# When a gapped surface state is more than a two-level system

A two-level Hamiltonian ties the Berry curvature of a band to its quantum metric: on any two-parameter surface, the determinant of the metric fixes the curvature up to sign. The tie rests on the assumption that the Hilbert space holds two states and no more. Below, that assumption is located in the derivation and then dropped, and the first correction is evaluated for a model of the magnetically gapped surface state of Bi₂Se₃.

## Conventions and the two-level result

Let $|u(\mathbf k)\rangle$ be a normalised, nondegenerate eigenstate and $P=|u\rangle\langle u|$. With $\partial_a=\partial/\partial k_a$, define the geometric tensor

$$Q_{ab}=\langle\partial_a u|(1-P)|\partial_b u\rangle=g_{ab}-\tfrac{i}{2}\,\Omega_{ab}.$$

The metric $g_{ab}$ is the real part. The curvature is $\Omega_{ab}=-2\,\mathrm{Im}\,Q_{ab}=\partial_aA_b-\partial_bA_a$, with Berry connection $A_a=i\langle u|\partial_a u\rangle$. Because $(\partial_bP)|u\rangle=(1-P)|\partial_b u\rangle$, the tensor can be written without reference to the phase of $|u\rangle$:

$$Q_{ab}=\mathrm{Tr}\,[P\,(\partial_aP)(\partial_bP)].$$

Now take $H=d_0+\mathbf d\cdot\boldsymbol\sigma$ with $\mathbf d\neq0$ and $\mathbf n=\mathbf d/|\mathbf d|$. The term $d_0$ shifts both levels and leaves the eigenstates alone. The projectors are $P_\pm=\tfrac12(1\pm\mathbf n\cdot\boldsymbol\sigma)$, with the plus sign for the upper level. Multiplying out the Pauli matrices gives

$$Q^{\pm}_{ab}=\tfrac14\left[\partial_a\mathbf n\cdot\partial_b\mathbf n\pm i\,\mathbf n\cdot(\partial_a\mathbf n\times\partial_b\mathbf n)\right].$$

Reading off the two parts:

$$g_{ab}=\tfrac14\,\partial_a\mathbf n\cdot\partial_b\mathbf n,\qquad \Omega^{\pm}_{ab}=\mp\tfrac12\,\mathbf n\cdot(\partial_a\mathbf n\times\partial_b\mathbf n).$$

Both levels share one metric and have opposite curvatures. Since $\mathbf n$ has unit length, its derivatives are perpendicular to it, so their cross product lies along $\mathbf n$. For two parameters $x,y$ this yields

$$\det g=\tfrac1{16}\,|\partial_x\mathbf n\times\partial_y\mathbf n|^2=\tfrac14\,\Omega_{xy}^2 .$$

## Where the assumption enters

The definition of $Q_{ab}$ and its trace form hold for any number of levels. The two-level assumption enters when $P$ is written as $\tfrac12(1\pm\mathbf n\cdot\boldsymbol\sigma)$.

Its role becomes visible in the determinant. For a two-parameter surface,

$$\det Q=Q_{xx}Q_{yy}-|Q_{xy}|^2=\det g-\tfrac14\,\Omega_{xy}^2 .$$

$Q$ is the Gram matrix of the two vectors $(1-P)|\partial_xu\rangle$ and $(1-P)|\partial_yu\rangle$. In a two-level system these vectors live in a one-dimensional space, namely the other level. They are therefore parallel, and $\det Q=0$.

With more levels, first-order perturbation theory gives their components on each other eigenstate $|n\rangle$:

$$X_n=\frac{\langle n|\partial_xH|u\rangle}{E_u-E_n},\qquad Y_n=\frac{\langle n|\partial_yH|u\rangle}{E_u-E_n}.$$

Lagrange's identity then replaces the two-level equality by

$$\det g-\tfrac14\,\Omega_{xy}^2=\sum_{n<n'}|X_nY_{n'}-X_{n'}Y_n|^2\ \ge 0 .$$

A remote level breaks the equality if it makes the two vectors point in different directions.

## The gapped surface state

Consider a surface Dirac cone with an exchange energy $m>0$ from magnetic order perpendicular to the surface:

$$H_2=\lambda(k_x\sigma_y-k_y\sigma_x)+m\sigma_z .$$

Here $\lambda$ is $\hbar$ times the Dirac velocity, and the gap at $\mathbf k=0$ is $2m$. The two-level formula gives for the upper level

$$\Omega_{xy}=-\frac{m\lambda^2}{2\,(m^2+\lambda^2k^2)^{3/2}} .$$

Its magnitude is largest at $\mathbf k=0$, which is where the correction is worked out.

Next, add two remote states $|r_+\rangle$ and $|r_-\rangle$ at energy $D>m$, measured from the Dirac point. Let $k_\pm=k_x\pm ik_y$. The model couples them to the surface spins by

$$\langle r_+|H|{\uparrow}\rangle=\eta k_-,\qquad \langle r_-|H|{\downarrow}\rangle=\eta k_+,$$

with real $\eta$ and no other remote couplings. For comparison, the coupling inside the Dirac cone is $\langle{\downarrow}|H|{\uparrow}\rangle=i\lambda k_+$. The phase of the remote coupling to $|{\uparrow}\rangle$ thus winds in the opposite sense around $\mathbf k=0$.

## Deriving the first correction

At $\mathbf k=0$ the upper surface level is $|{\uparrow}\rangle$ with energy $m$. To first order in $k$, the state is

$$|u\rangle=|{\uparrow}\rangle+i a\,k_+|{\downarrow}\rangle-b\,k_-|r_+\rangle,\qquad a=\frac{\lambda}{2m},\quad b=\frac{\eta}{D-m}.$$

Differentiate, and list the components on $(|{\downarrow}\rangle,|r_+\rangle)$:

$$X=(ia,\,-b),\qquad Y=(-a,\,ib).$$

The products are $Q_{xx}=Q_{yy}=a^2+b^2$ and $Q_{xy}=i(a^2-b^2)$. Hence, with

$$r=\frac{b^2}{a^2}=\left[\frac{2m\,\eta}{\lambda\,(D-m)}\right]^2,$$

the geometry of the upper level at $\mathbf k=0$ is

$$g_{xx}=g_{yy}=a^2(1+r),\qquad g_{xy}=0,\qquad \Omega_{xy}=-2a^2(1-r).$$

The remote level raises the metric and lowers the magnitude of the curvature, by the same fraction $r$ as long as $r<1$. The determinant relation becomes

$$\frac{\Omega_{xy}^2}{4\det g}=\left(\frac{1-r}{1+r}\right)^2=1-\frac{4r}{(1+r)^2}=1-4r+O(r^2).$$

The first correction to the equality is therefore $-4r$. For $m\ll D$, it grows as the square of $m/D$.

The winding matters. Had the remote coupling been proportional to $k_+$, then $Y=iX$ would hold for both components. The metric would still grow to $a^2+b^2$, but the vectors would stay parallel and $\det g=\Omega_{xy}^2/4$ would survive.

## Why folding the remote level into $\mathbf d$ does not help

A common reflex in band modelling is to eliminate remote states and keep an effective $2\times2$ Hamiltonian. Second-order elimination here adds $-\eta^2k^2/(D-m)$ to the energy of $|{\uparrow}\rangle$ and $-\eta^2k^2/(D+m)$ to that of $|{\downarrow}\rangle$. The upper band is then

$$E(k)=m+\frac{\lambda^2k^2}{2m}-\frac{\eta^2k^2}{D-m}+O(k^4),$$

which agrees with the four-level model to order $k^2$.

The geometry does not follow. The added terms are quadratic in $k$, so the first derivatives of $\mathbf d$ at $\mathbf k=0$ are unchanged. A geometric tensor computed from the folded $\mathbf d$ returns $g_{xx}=a^2$ and $\Omega_{xy}=-2a^2$, with $r$ missing. What has been lost is the amplitude $-bk_-$ on the remote state, which is linear in $k$. Folding thus reproduces the band curvature $\partial^2E/\partial k^2$ at this point and misses the correction to the Berry curvature.

## Size of the correction

The compiled band gap of Bi₂Se₃ is 0.3 eV (listed by Park 2016). The remaining inputs define a model:

- The Dirac point is assumed to lie at midgap and the remote pair at the conduction-band edge, so $D$ is half the band gap, or 150 meV.
- The Dirac parameter is assumed to be $\lambda=$ 0.3 eV nm.
- The remote coupling is assumed to be equally strong, $\eta=$ 0.3 eV nm.
- The exchange energy is assumed to be $m=$ 10 meV, with 5 meV and 20 meV as assumed alternatives.

For $m=$ 10 meV the two lengths are $a=$ 15.0 nm and $b=$ 2.14 nm, which give $r=$ 2.04 %. The two-level values $g_{xx}=$ 225 nm² and $\Omega_{xy}=$ −450 nm² shift to the values in the middle row of the table. The deficit is $1-\Omega_{xy}^2/(4\det g)$.

| $m$ (meV) | $r$ (%) | $g_{xx}$ (nm²) | $\Omega_{xy}$ (nm²) | deficit (%) | first order, $4r$ (%) |
|---|---|---|---|---|---|
| 5 | 0.476 | 904 | −1790 | 1.88 | 1.90 |
| 10 | 2.04 | 230 | −441 | 7.84 | 8.16 |
| 20 | 9.47 | 61.6 | −102 | 31.6 | 37.9 |

The first-order value exceeds the full deficit by the factor $(1+r)^2$, so the last two columns separate as the exchange energy rises.

The exchange energy $m$ is varied in the plot of the full deficit and its first-order value $4r$, with $D=$ 150 meV, $\lambda=$ 0.3 eV nm and $\eta=$ 0.3 eV nm held fixed. The two curves nearly coincide at small $m$; as $m$ rises, the first-order curve climbs increasingly far above the full one.

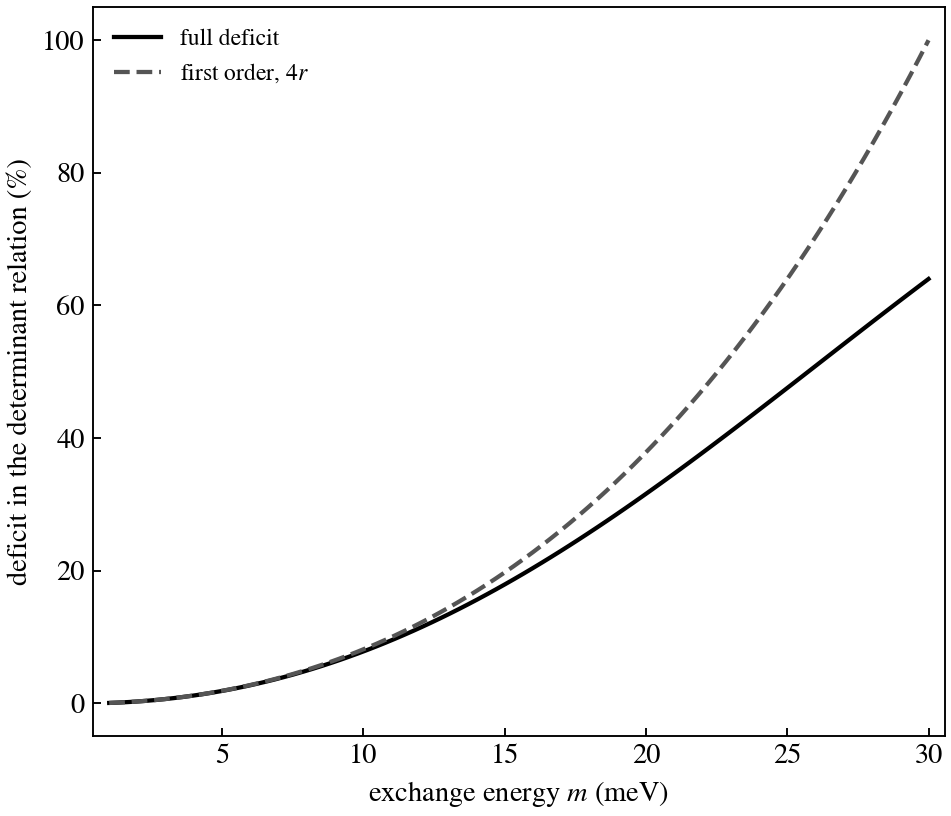

## The two levels stop being mirror images

The lower surface level couples to $|r_-\rangle$ across the larger distance $D+m$. Repeating the calculation with $b'=\eta/(D+m)$ gives

$$g^-_{xx}=a^2+b'^2,\qquad \Omega^-_{xy}=+2(a^2-b'^2).$$

The metrics now differ, and the curvatures no longer cancel:

$$\Omega^+_{xy}+\Omega^-_{xy}=2(b^2-b'^2)=\frac{8\eta^2mD}{(D^2-m^2)^2}.$$

For $m=$ 10 meV, the metrics are 230 nm² for the upper level and 229 nm² for the lower. The curvature sum at $\mathbf k=0$ is 2.15 nm², where the two-level formula gives zero.

## A working criterion

Suppose a model calculation tolerates a deficit $\varepsilon$ in the determinant relation. Setting $4r/(1+r)^2=\varepsilon$ and taking the root with $r<1$ gives

$$m_\varepsilon=\frac{qD}{q+2\eta/\lambda},\qquad q=\sqrt r=\frac{1-\sqrt{1-\varepsilon}}{\sqrt\varepsilon}.$$

For $\varepsilon=$ 0.1, the limit is $m_\varepsilon=$ 11.3 meV. Below this exchange energy, the two-level relation at $\mathbf k=0$ holds within the chosen tolerance for this model.

At $q=1$ the two contributions to the curvature cancel. This happens at $m=D/(1+2\eta/\lambda)$, or 50.0 meV here. The curvature at $\mathbf k=0$ then vanishes while the metric equals $2a^2$, so the metric alone no longer determines the curvature.

These results hold at $\mathbf k=0$ for $0<m<D$ and the couplings stated above. For another set of remote levels, the procedure is the same: compute $X_n$ and $Y_n$, then sum the squared minors. A nonzero sum is the amount by which $\det g$ exceeds $\Omega_{xy}^2/4$.